End-of-range interstitial excess: limits and scaling

1. What is counted

An amorphising implant leaves an amorphous layer that ends at a depth xa. The silicon atoms left without a lattice site beyond xa, once vacancies and interstitials have recombined, are the supply from which end-of-range defects form. We calculate their number N per unit area.

The depth x increases into the wafer, Φ is the dose, G(x) is the number of vacancies generated per unit volume, and C(x) is the concentration of implanted ions. There are four premises.

(a) G and C are proportional to Φ on a fixed depth scale, without sputtering or swelling. Both are defined on the whole x axis, and the surface is no boundary for them.

(b) Each vacancy has one interstitial, which comes to rest a distance s deeper; s may be negative. The distribution of s is the same at every depth. It has mean δ > 0, standard deviation b and moments mₙ = ⟨sⁿ⟩, so that m₂ = δ² + b².

(c) The material is amorphous where G exceeds a threshold Gc, and xa is the deep root of G(xa) = Gc. No defect crosses xa during regrowth or recombination.

(d) Beyond xa every vacancy is filled, and a fraction f of the ions becomes substitutional. Each such ion fills a vacancy or ejects a host atom, and so adds one interstitial to the balance.

The interstitial profile is ⟨G(x − s)⟩. Subtracting the vacancies and changing the integration variable gives N = Nr + Ni, with a recoil term and an ion term:

Nr = ∫[xa, ∞] (⟨G(x − s)⟩ − G(x)) dx = ⟨ ∫[xa − s, xa] G(x) dx ⟩,   (1)

Ni = f ∫[xa, ∞] C(x) dx.   (2)

Thus Nr is the net number of recoils that cross the interface. Expanding G about xa in (1) gives

Nr = δG(xa) − (m₂/2) G′(xa) + (m₃/6) G″(xa) − …   (3)

and, to first order,

N ≈ δG(xa) + Ni = δGc + Ni.   (4)

By Taylor's theorem the error of (4) is at most (m₂/2) max|G′|. It is governed by the second moment of s, so a small mean shift does not by itself justify (4). By premise (c), the first-order recoil term δGc contains neither the dose nor the shape of the damage profile.

2. Dimensionless groups

Let g(z) = exp(−z²/2)/√(2π), and let Q(z) be its integral from z to ∞. Integration by parts gives, for large positive z,

Q(z) = (g(z)/z) (1 − 1/z² + …).   (5)

For any z > 0 the first term is an upper bound and the first two terms are a lower bound.

We take Gaussian profiles,

G(x) = (νΦ/σ) g((x − xd)/σ),   C(x) = (Φ/σp) g((x − Rp)/σp),

where ν is the number of vacancies per ion, xd and σ are the centre and width of the damage, and Rp and σp are those of the ions. We also take s to be Gaussian, so that m₃ = δ³ + 3δb². The interstitial profile is then a Gaussian centred at xd + δ with variance σ² + b².

A common translation of the profiles leaves N unchanged. This leaves eight quantities: νΦ, fΦ, Gc, σ, δ, b, Rp − xd and σp. In a one-dimensional problem depth and area count as two separate dimensions, so N/(Gcσ) depends on six groups:

D = Φ/Φ₀, the reduced dose, with Φ₀ = √(2π) σGc/ν
ε = δ/σ, the recoil shift
β = b/σ, the recoil spread
a = (Rp − xd)/σ, the offset of the ions from the damage, taken positive
r = σp/σ, the ratio of the widths
f/ν, the substitutional ions per vacancy

At Φ₀ the peak of G reaches Gc, so an amorphous layer requires D > 1. Solving G(xa) = Gc gives

xa = xd + σu,   u = √(2 ln D).

The local decay length of the damage at the interface is λ = −G/G′ = σ/u. Since νΦ = Gcσ/g(u), equations (1) and (2) become

Nr = Gcσ [Q(u₁) − Q(u)]/g(u),   u₁ = (u − ε)/√(1 + β²),   (6)

Ni = fΦ Q(v) = Gcσ (f/ν) Q(v)/g(u),   v = (u − a)/r.   (7)

For δ > 0 and u ≥ 0 we have u₁ < u, so Nr is positive: the excess consists of interstitials.

3. A model of Sb in Si at 70 keV

We represent this implant by the following assumed parameters. All numerical results on this page belong to this model.

Ions: Rp = 40 nm, σp = 13 nm, f = 1
Damage: xd = 25 nm, σ = 15 nm, ν = 1000
Threshold: Gc = 10²² cm⁻³
Recoils: δ = 0.2 nm, b = 0.5 nm

The groups are ε = 0.0133, β = 0.0333, a = 1 and r = 0.867, and the threshold dose is Φ₀ = 3.76 × 10¹³ cm⁻².

Our reference dose is Φ = 10¹⁵ cm⁻². It gives D = 26.6, u = 2.56, v = 1.80, xa = 63.4 nm and λ = 5.86 nm. The first-order recoil term is δGc = 2.00 × 10¹⁴ cm⁻² and the ion term is Ni = 3.58 × 10¹³ cm⁻². Equation (4) therefore gives N ≈ 2.36 × 10¹⁴ cm⁻², while the full expressions (6) and (7) give N = 2.61 × 10¹⁴ cm⁻².

4. The recoil shift and spread

Small shift and spread. For the Gaussian profile, G′(xa) = −uGc/σ and G″(xa) = (u² − 1)Gc/σ². Equation (3) becomes

Nr = δGc (1 + c₁ + c₂ + …),   (8)

c₁ = m₂/(2δλ) = δ/(2λ) + b²/(2δλ),
c₂ = (δ² + 3b²)(u² − 1)/(6σ²).

At the reference dose c₁ = 0.124 and c₂ = 0.00325, against a full relative correction Nr/(δGc) − 1 = 0.127.

The condition c₁ ≪ 1 bounds the mean shift from both sides:

b²/(2λ) ≪ δ ≪ 2λ.

In the model the two ends of this window are 0.0213 nm and 11.7 nm. As a function of δ, c₁ has its minimum b/λ at δ = b, so the window requires b ≪ λ.

Vanishing shift. Below the window the spread takes over. For δ → 0 with b small compared with λ and σ, (3) gives Nr ≈ Gc b²/(2λ), which is 2.13 × 10¹³ cm⁻² here. Recoils with no preferred direction still leave an excess, because more of them start on the strongly damaged side of the interface than on the other.

At fixed δ the crossover c₁ = 1 lies at b = √(2δλ − δ²) = 1.52 nm. For comparison, (6) reaches twice the first-order value at b = 1.49 nm.

Shift comparable with the decay length. The damage at a distance t above the interface is

G(xa − t) = Gc exp(t/λ − t²/(2σ²)).

For recoil distances small compared with σ we drop the second term in the exponent. Then (1) can be summed to all orders in s/λ:

Nr ≈ Gcλ (⟨exp(s/λ)⟩ − 1) = Gcλ [exp(δ/λ + b²/(2λ²)) − 1].   (9)

For a rigid shift (b = 0) the dropped factor lies between exp(−ε²/2) and 1, which bounds the error. In that case Nr/(δGc) ≈ (exp(y) − 1)/y with y = δ/λ. This ratio reaches 2 at y = 1.26, or δ = 7.36 nm; the root of (6) is δ = 7.96 nm. On a steep flank (u ≫ 1) the scale for the shift is therefore λ, which is shorter than σ by the factor u.

Large shift. For b = 0, (6) can be written

Nr = νΦ [1 − Q(u) − Q(ε − u)].

The interstitial peak passes the interface at ε = u, or δ = 38.4 nm. Beyond it Nr saturates at νΦ[1 − Q(u)], the number of atoms displaced from all x < xa. By (5) the leading deficit is νΦ g(ε − u)/(ε − u).

Large spread. For β → ∞, u₁ tends to zero as (u − ε)/β, and

Nr ≈ νΦ [1/2 − Q(u) − (u − ε)/(√(2π) β)].

In this limit half of all interstitials land on each side of the interface, whatever the mean shift.

5. The ion tail

The offset a and the width ratio r enter (7) through v = (xa − Rp)/σp. There are three regimes:

v ≪ −1: Ni ≈ fΦ [1 − g(v)/|v|]
|v| ≪ 1: Ni ≈ fΦ [1/2 − v/√(2π)]
v ≫ 1: Ni ≈ fΦ (g(v)/v) (1 − 1/v²)

In the first regime nearly all ions lie beyond the interface and each contributes f interstitials. The crossover v = 0 lies at Φ = Φ₀ exp(a²/2) = 6.20 × 10¹³ cm⁻². A narrow ion profile (r → 0) makes this crossover a step, and a wide one (r → ∞) holds Ni near fΦ/2.

In the third regime the leading term is f λp C(xa), where λp = σp/v is the decay length of the ion profile. Both parts of (4) are then a length times a density at the interface:

N ≈ δG(xa) + f λp C(xa).

At the reference dose the bounds from (5) place Ni between 3.02 × 10¹³ and 4.37 × 10¹³ cm⁻², so we use (7) for the numbers.

The ion term equals the first-order recoil term when

Q(v)/g(u) = νε/f.

The combination νε = νδ/σ is the summed forward displacement of all recoils of one ion, measured in damage widths. Here νε/f = 13.3 and Q(v)/g(u) = 2.39, so the recoil term is the larger. The two would be equal at δ = Ni/Gc = 0.0358 nm.

6. The dose

Near threshold. With D = 1 + η and η ≪ 1, expanding the logarithm gives u ≈ √(2η) (1 − η/4). The layer opens around xd with a thickness 2σu. It is buried until its upper edge xd − σu reaches x = 0, at Φ = Φ₀ exp(xd²/(2σ²)) = 1.51 × 10¹⁴ cm⁻². For a buried layer, N counts the deep side alone.

At u = 0 the correction c₁ vanishes and (8) gives Nr ≈ δGc [1 − (δ² + 3b²)/(6σ²)]. Expanding (7) in u gives

Ni = fΦ₀ [Q(−a/r) − g(a/r) u/r + O(u²)].

The ion term starts from 3.29 × 10¹³ cm⁻² and at first falls as √η. The interface advances as √η, whereas the number of ions grows as η.

The plateau. Above threshold the first-order recoil term stays at δGc, since the interface moves to the depth at which the damage again equals Gc. The dose enters through c₁ = m₂u/(2δσ), which grows as √(ln D). It reaches one tenth at Φ = 3.20 × 10¹⁴ cm⁻². The crossover c₁ = 1 lies at ln D = 2(δσ/m₂)² = 214.

The table follows from (6) and (7). Doses and excesses are in cm⁻².

Φ | xa (nm) | Nr | Ni | N
5 × 10¹³ | 36.3 | 2.07 × 10¹⁴ | 3.06 × 10¹³ | 2.38 × 10¹⁴
2 × 10¹⁴ | 52.4 | 2.18 × 10¹⁴ | 3.39 × 10¹³ | 2.52 × 10¹⁴
10¹⁵ | 63.4 | 2.25 × 10¹⁴ | 3.58 × 10¹³ | 2.61 × 10¹⁴
10¹⁶ | 75.1 | 2.34 × 10¹⁴ | 3.45 × 10¹³ | 2.68 × 10¹⁴

The dose rises by a factor of 200 across the table, and N by a factor of 1.13.

Large dose. Inserting the leading term of (5) into (7) and using u² = 2 ln D gives

Ni ≈ (fGcσ/(νv)) D^(1 − 1/r²) exp(au/r² − a²/(2r²)),   (10)

with relative correction −1/v². The width ratio decides the trend. For r < 1 the interface outruns the ions and Ni tends to zero. For r = 1, Ni grows as exp(au)/u, more slowly than any power of the dose. For r > 1 it grows with the limiting exponent 1 − 1/r².

The same argument applies to the interstitial profile in (6), with a replaced by ε and r² by 1 + β². Far beyond the plateau, Nr therefore grows with the limiting exponent β²/(1 + β²), which is 0.00111 in the model.

Turning points. Differentiating (7) gives

d ln Ni/du = u − h(v)/r,   h(v) = g(v)/Q(v).

The function h, the inverse Mills ratio, is convex, so this derivative has at most two zeros. The model has r < 1 and has both: a minimum Ni = 3.05 × 10¹³ cm⁻² at Φ = 4.60 × 10¹³ cm⁻², and a maximum Ni = 3.59 × 10¹³ cm⁻² at Φ = 1.46 × 10¹⁵ cm⁻². The maximum exceeds the threshold value and lies below δGc, so in this model the ion term stays below δGc at every dose above threshold.

That conclusion depends on r. With an assumed wider ion profile, σp = 18 nm (r = 1.20), and the other parameters unchanged, Ni overtakes δGc at Φ = 5.60 × 10¹⁵ cm⁻².

The comparison of the ion term with δGc is plotted against the dose, together with Nr and N, from (6) and (7) with the other parameters of the model held fixed. For σp = 13 nm (r < 1), Ni stays well below δGc and Nr rises only slowly above it, so N changes little over the whole range. For the wider profile, σp = 18 nm (r > 1), Nr is the same, but Ni climbs through δGc and keeps growing.

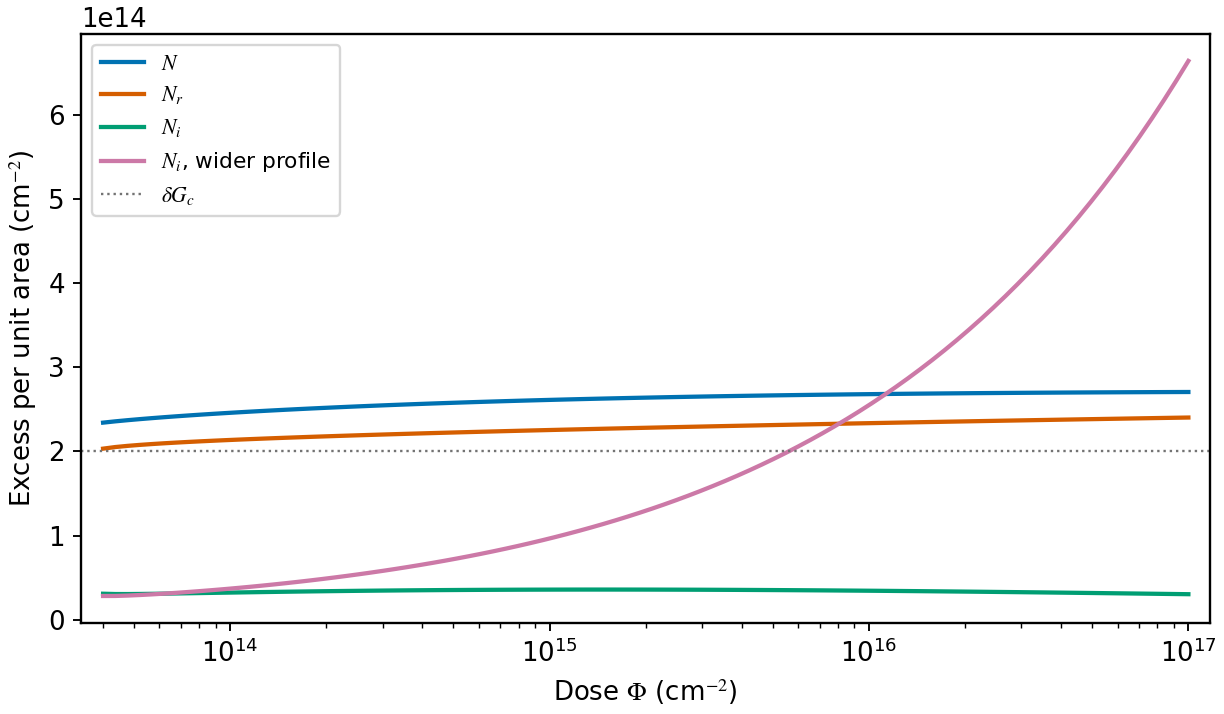

7. The threshold and the overall depth scale

Multiplying Φ and Gc by the same factor leaves all six groups unchanged and multiplies N by that factor. At fixed dose, lowering Gc thus leads into the large-D regime, with the first-order recoil term falling in proportion to Gc. Raising Gc to the peak of G, here 2.66 × 10²³ cm⁻³, leads to the threshold regime.

Now multiply xd, σ, Rp, σp and ν by a common factor k, keeping Φ, Gc, f, δ and b fixed. This describes a deeper implant with the same peak damage. The quantities Φ₀, u, a, r and v do not change, so neither do Ni and δGc. The interface depth grows as k, while c₁ falls as 1/k and c₂ as 1/k². To first order, a thicker amorphous layer made in this way leaves the same end-of-range excess.

Equations (1) and (2) rest on premises (a) to (d), and (6) and (7) add the Gaussian forms. Within that model the first-order result (4) holds for δ ≪ σ, b ≪ σ and δ² + b² ≪ 2δλ.